# Elastic-foundation correction to the blade test

A blade pushed between two bonded wafers opens a crack. The crack length gives the energy release rate $G$, and at equilibrium $G$ equals the bond energy per unit of bonded area. Because the bond ahead of the crack yields elastically, the arms are not clamped at the crack front. This page corrects for that, and starts from an attempt that fails for short cracks.

## Model and conventions

- Both arms are equal beams of thickness $d$ and Young's modulus $E$. They bend without shear deformation. Per unit width the bending stiffness is $D = E d^3/12$.
- The blade forces an opening $h$ between the arms, so each arm is displaced by $\delta = h/2$. The force on each arm is $P$ per unit width, normal to the bond, and there is no friction.
- $L$ is the distance from the blade contact to the crack front.
- Ahead of the front, each arm rests on independent springs of stiffness $k$ per area (a Winkler foundation). The bonded region is long enough to count as semi-infinite.
- $G$ counts the energy released by both arms together, at fixed $h$.

The foundation sets a length

$$a = \left(\frac{4D}{k}\right)^{1/4} = \left(\frac{E d^3}{3k}\right)^{1/4}.$$

## The attempt (wrong)

**This derivation is wrong. Do not use its result.**

The compliance of one arm at the blade, $C = \delta/P$, is

$$C = \frac{(L+a)^3 + a^3/2}{3D}.$$

"The term $a^3/2$ does not contain $L$. It vanishes from $dC/dL$, so it cannot affect $G$ and may be dropped:"

$$C \to \frac{(L+a)^3}{3D}.$$

"This is a clamped arm of length $L+a$. Replacing $L$ by $L+a$ in the clamped-arm formula gives"

$$G_\text{wrong} = \frac{3 E d^3 h^2}{16\,(L+a)^4}.$$

## The symptom

Let the crack become very short, $L \to 0$. The blade then acts at the crack front itself, and the springs there are stretched by $h/2$ in each arm.

At fixed $h$, the equilibrium shape makes the elastic energy stationary. When the crack advances by a small step, the energy therefore changes, to first order, by the energy of the springs that are removed, taken at unchanged deflection. With two arms this requires

$$G(L\to 0) = 2\cdot\tfrac12 k\left(\frac h2\right)^2 = \frac{k h^2}{4}.$$

The attempt gives something else. With $E d^3 = 3ka^4$,

$$G_\text{wrong}(L\to 0) = \frac{9 k h^2}{16} = \frac94\cdot\frac{k h^2}{4}.$$

It releases 9/4 times the energy that the removed springs held.

## The faulty line

The fault is the replacement $C \to (L+a)^3/(3D)$. The stored energy of both arms is $U = P\delta = h^2/(4C)$, so at fixed opening

$$G = -\frac{dU}{dL} = \frac{h^2}{4C^2}\,\frac{dC}{dL}.$$

The constant $a^3/2$ does vanish from $dC/dL$, but it remains in $C^2$. Expressed through the force, the same quantity is $G = P^2\,dC/dL$, where the constant has no effect. The argument in the attempt would thus hold if $P$ were the measured quantity. In the blade test $h$ is known instead.

## The mended derivation

**1. Bonded part.** Let $x$ run from the crack front into the bonded region. The deflection $w$ of one arm obeys

$$D w'''' + k w = 0.$$

The free part transmits a moment and a shear force to the front, which set $w''(0) = PL/D$ and $w'''(0) = P/D$. The decaying solution is

$$w(x) = \frac{P a^2}{2D}\,e^{-x/a}\left[(L+a)\cos\frac xa - L\sin\frac xa\right].$$

At the front this gives

$$w(0) = \frac{P a^2 (L+a)}{2D}, \qquad w'(0) = -\frac{P a (2L+a)}{2D}.$$

**2. Free part.** The displacement at the blade is the sum of the front's displacement, its rotation times $L$, and the bending of the free length:

$$\delta = w(0) - L\,w'(0) + \frac{P L^3}{3D}.$$

Collecting terms,

$$\delta = \frac{P}{3D}\left[L^3 + 3aL^2 + 3a^2L + \tfrac32 a^3\right] = \frac{P}{3D}\left[(L+a)^3 + \tfrac12 a^3\right].$$

**3. Energy release rate.** Here $dC/dL = (L+a)^2/D$. Keeping the full $C$ gives

$$\boxed{G = \frac{3 E d^3 h^2 (L+a)^2}{16\left[(L+a)^3 + a^3/2\right]^2}}$$

**4. Checks.** For $L \to 0$ this becomes $kh^2/4$, as required. For $a \to 0$ it becomes the clamped-arm result $3Ed^3h^2/(16L^4)$. At every $L$ it equals $k\,w(0)^2$, the energy per area of the springs at the front.

## Size of the error with a benzocyclobutene layer

**Silicon.** Take strips cut along [100] from (001) wafers. Length and thickness then both lie along cubic axes and share one Young's modulus,

$$E = \frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $E$ = 130 GPa.

**Foundation.** The half-thickness $d/2$ between an arm's mid-plane and its bonded face is modelled as springs of modulus $E$. Alone, they have $k = 2E/d$, hence $a = d/6^{1/4}$, or 0.639 $d$. A layer of thickness $t$ and through-thickness modulus $E_b$ adds half its thickness in series to each arm:

$$\frac1k = \frac{d}{2E} + \frac{t}{2E_b}.$$

The crack runs along the middle of the layer, and the layer's own bending stiffness is left out.

**Inputs.** Both wafers are thinned to $d$ = 50 µm, and the layer has $t$ = 20 µm. Its modulus is an assumed model parameter, $E_b$ = 3 GPa. The edge of the blade opens the arms by $h$ = 1 µm at the contact, and the crack length is $L$ = 40 µm. The results below belong to this model.

The layer contributes more compliance than the silicon. Together they give $k$ = 0.284 GPa/µm. The table compares this joint with the same silicon arms without a layer, at equal $L$. The joint without a layer is opened by a finer blade edge, $h$ = 0.1 µm.

| Joint | $a$ (µm) | $G$ (J/m²) | $G_\text{wrong}$ (J/m²) | Excess (%) |
|---|---|---|---|---|
| With layer | 66.1 | 19.1 | 24.0 | 25.6 |
| Without layer | 31.9 | 1.04 | 1.14 | 8.95 |

The excess follows from the ratio of the two formulas, in which $h$ cancels:

$$\frac{G_\text{wrong}}{G} = \left[1 + \frac12\left(\frac{a}{L+a}\right)^3\right]^2.$$

This ratio exceeds 1, so the slip overstates the bond energy. It grows with $a/L$, which is why the soft layer makes the error larger at the same crack length.

**When the term may be dropped.** For a tolerated relative error $\varepsilon$, solving the ratio for $L$ gives

$$L \ge a\left\{\left[2\left(\sqrt{1+\varepsilon}-1\right)\right]^{-1/3} - 1\right\}.$$

With $\varepsilon$ = 0.01, the crack must be at least 3.65 $a$ long, which is 241 µm for the joint with the layer. For shorter cracks, keep $a^3/2$.

The crack length $L$ is varied in the plot, which shows the excess of $G_\text{wrong}$ over $G$ for both joints, with $d$ = 50 µm held fixed and, for the layer, $t$ = 20 µm and $E_b$ = 3 GPa. Both curves fall as the crack grows, and the joint with the layer has the larger excess at every nonzero length. It reaches the tolerance $\varepsilon$ = 0.01 only at 241 µm, the joint without a layer already at 116 µm.

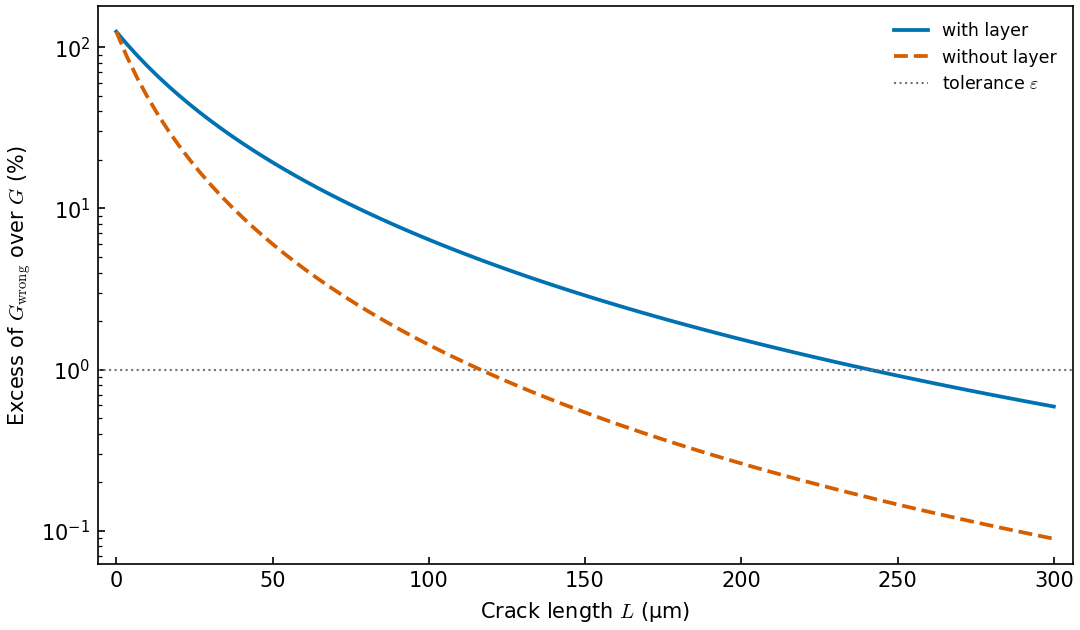

